# Worked problem: the van der Waals equation for a square-well model of carbon dioxide

## Problem

Model carbon dioxide as a classical, homogeneous fluid of $N$ spherical molecules in a volume $V$, with $\rho=N/V$, $\beta=1/k_BT$ and the pairwise additive potential

$$u(r)=\begin{cases}\infty, & r<\sigma,\\ -\varepsilon, & \sigma\le r<\lambda\sigma,\\ 0, & r\ge\lambda\sigma.\end{cases}$$

Take $\lambda$ = 1.5 and the assumed parameters $\sigma$ = 0.32 nm and $\varepsilon/k_B$ = 430 K. All numerical results belong to this model.

(a) Derive the equation of state for a hard core plus mean-field attraction.

(b) Evaluate its constants. Compare with the Sutherland tail $-\varepsilon(\sigma/r)^6$.

(c) Find the critical point.

(d) Find the pressure at $T$ = 400 K and molar density $n=\rho/N_A$ = 2000 mol/m³.

(e) Compare the second virial coefficient with that of the square well treated without the mean-field approximation.

## Solution

### (a) Equation of state

Split the potential energy into the hard-core part $U_0$ and the sum $W$ of the attractive tails. The configuration integral is

$$Q=\int e^{-\beta(U_0+W)}\,d^{3N}r=Q_0\,\langle e^{-\beta W}\rangle_0,$$

where the subscript 0 denotes the hard-sphere fluid. The free energy is $F=-k_BT\ln[Q/(N!\,\Lambda^{3N})]$, with $\Lambda$ the thermal wavelength. Internal motions are taken to be independent of $V$ and do not enter the pressure.

Premises, for large $N$:

1. First order in $\beta W$: $\ln\langle e^{-\beta W}\rangle_0$ is replaced by $-\beta\langle W\rangle_0$.
2. Mean field: the hard-sphere pair distribution function is set to $g_0(r)=1$ for $r>\sigma$.
3. Excluded volume: $Q_0=(V-Nb)^N$ for $b\rho<1$, with $b$ fixed by the low-density limit.

**Core.** Two randomly placed spheres overlap with probability $v/V$, where $v=4\pi\sigma^3/3$. There are $N(N-1)/2\simeq N^2/2$ pairs, so to first order in density

$$\ln\frac{Q_0}{V^N}=-\frac{N\rho v}{2}.$$

Premise 3 gives $N\ln(1-b\rho)=-Nb\rho$ to the same order. Hence

$$b=\frac v2=\frac{2\pi\sigma^3}{3}.$$

**Tail.** A shell of radius $r$ around a molecule holds $4\pi r^2\rho g_0\,dr$ neighbours. With a factor 1/2 to count each pair once, and premise 2,

$$\langle W\rangle_0=\frac{N\rho}{2}\int_\sigma^\infty u\,g_0\,4\pi r^2\,dr=-aN\rho,\qquad a=-2\pi\int_\sigma^\infty u(r)\,r^2\,dr.$$

**Pressure.** Premises 1 and 3 with Stirling's formula give

$$F=-Nk_BT\left[\ln\frac{V-Nb}{N\Lambda^3}+1\right]-\frac{aN^2}{V}.$$

Then $p=-(\partial F/\partial V)_{N,T}$ is the van der Waals equation:

$$\boxed{p=\frac{\rho k_BT}{1-b\rho}-a\rho^2}$$

In molar form, with $b_m=N_Ab$, $a_m=N_A^2a$ and $R=N_Ak_B$,

$$p=\frac{nRT}{1-b_mn}-a_mn^2.$$

### (b) Constants

Square well:

$$a=2\pi\varepsilon\int_\sigma^{\lambda\sigma}r^2\,dr=\varepsilon b\,(\lambda^3-1).$$

Sutherland tail:

$$a_S=2\pi\varepsilon\sigma^6\int_\sigma^\infty r^{-4}\,dr=\varepsilon b.$$

At equal $\sigma$ and $\varepsilon$, the ratio is $a/a_S=\lambda^3-1$ = 2.375.

For the square well:

- $b=(2\pi/3)$ × (0.32 nm)³ = 0.0686 nm³, so $b_m$ = 41.3 cm³/mol.
- $N_A\varepsilon$ = 3.575 kJ/mol.
- $a_m$ = (3.575 kJ/mol)(41.3 cm³/mol) × 2.375 = 0.351 Pa m⁶/mol².

### (c) Critical point

With $y=b\rho$, the slope of an isotherm is

$$\left(\frac{\partial p}{\partial\rho}\right)_T=\frac{k_BT-(2a/b)\,y(1-y)^2}{(1-y)^2}.$$

On $0<y<1$ the function $y(1-y)^2$ has its maximum $4/27$ at $y=1/3$. The slope is therefore positive at every density when $k_BT>8a/(27b)$. At equality, slope and curvature vanish together at $y=1/3$. This is the critical point; its pressure follows from the equation of state:

$$\rho_c=\frac1{3b},\qquad k_BT_c=\frac{8a}{27b}=\frac{8}{27}(\lambda^3-1)\,\varepsilon,\qquad p_c=\frac{a}{27b^2}.$$

Numerically:

- $n_c=1/(3b_m)$ = 8070 mol/m³.
- $T_c=(8/27)$ × 2.375 × 430 K = 303 K.
- $p_c=a_m/(27b_m^2)$ = 7.61 MPa.

The ratio $p_c/(\rho_ck_BT_c)=3/8$ is independent of $\sigma$, $\varepsilon$ and $\lambda$.

### (d) Pressure

Here $T/T_c$ = 1.32 exceeds 1, so the homogeneous state of the van der Waals fluid is stable. Also $b_mn$ = 0.0827 is below 1, as premise 3 requires.

- Ideal gas: $nRT$ = (2000 mol/m³)(3.326 kJ/mol) = 6.65 MPa.
- Core term: $nRT/(1-b_mn)$ = (6.65 MPa)/0.917 = 7.25 MPa.
- Attraction: $a_mn^2$ = (0.351 Pa m⁶/mol²)(2000 mol/m³)² = 1.40 MPa.

Result: $p$ = 7.25 MPa − 1.40 MPa = **5.85 MPa**.

Thus $p/(nRT)$ = 0.879: the attraction lowers the pressure by more than the core raises it.

### (e) Second virial coefficient

Define $B_2$ by $\beta p=\rho+B_2\rho^2+\dots$ and let $x=\beta\varepsilon$. Expanding the van der Waals equation gives

$$B_2^{\rm vdW}=b-\beta a=b\left[1-(\lambda^3-1)\,x\right].$$

Mayer's formula for a classical gas with a spherical pair potential needs none of premises 1–3:

$$B_2=-2\pi\int_0^\infty\left(e^{-\beta u}-1\right)r^2\,dr=b\left[1-(\lambda^3-1)(e^x-1)\right].$$

The two agree through first order in $x$, the order kept in premise 1. Their difference is

$$B_2^{\rm vdW}-B_2=b\,(\lambda^3-1)(e^x-1-x)>0\qquad(x>0).$$

At 400 K, $x$ = 1.075, so $N_AB_2^{\rm vdW}$ = −64.2 cm³/mol and $N_AB_2$ = −148 cm³/mol. The attractive part of $B_2$ exceeds its mean-field value by the factor $(e^x-1)/x$ = 1.80. In the dilute limit the van der Waals equation therefore gives a higher pressure than the square-well fluid has, and the two attractive parts approach each other in ratio as $\varepsilon/k_BT\to0$.

The gap between the two coefficients widens rapidly on cooling, as the curves of $N_AB_2^{\rm vdW}$ and $N_AB_2$ against $T$ show for $\lambda$ = 1.5, $\sigma$ = 0.32 nm and $\varepsilon/k_B$ = 430 K. The van der Waals curve lies higher throughout and crosses zero at 1021 K, whereas the square-well curve does so only at 1224 K. Both rise toward the hard-core value $b_m$ = 41.3 cm³/mol, which they reach only as $T\to\infty$.

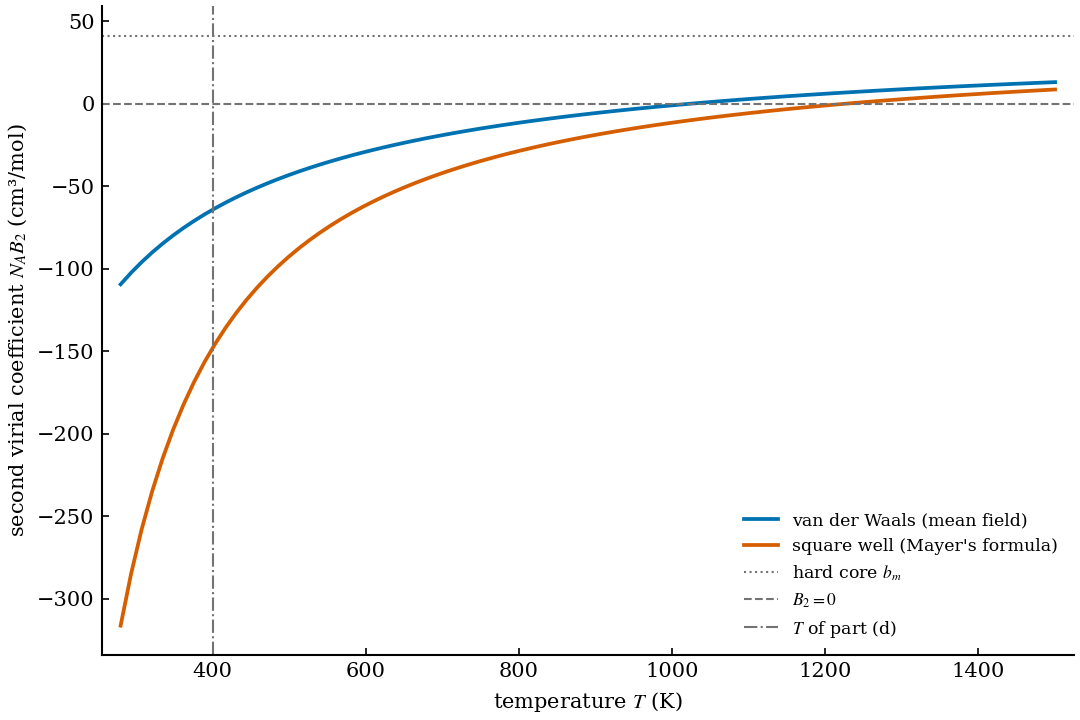

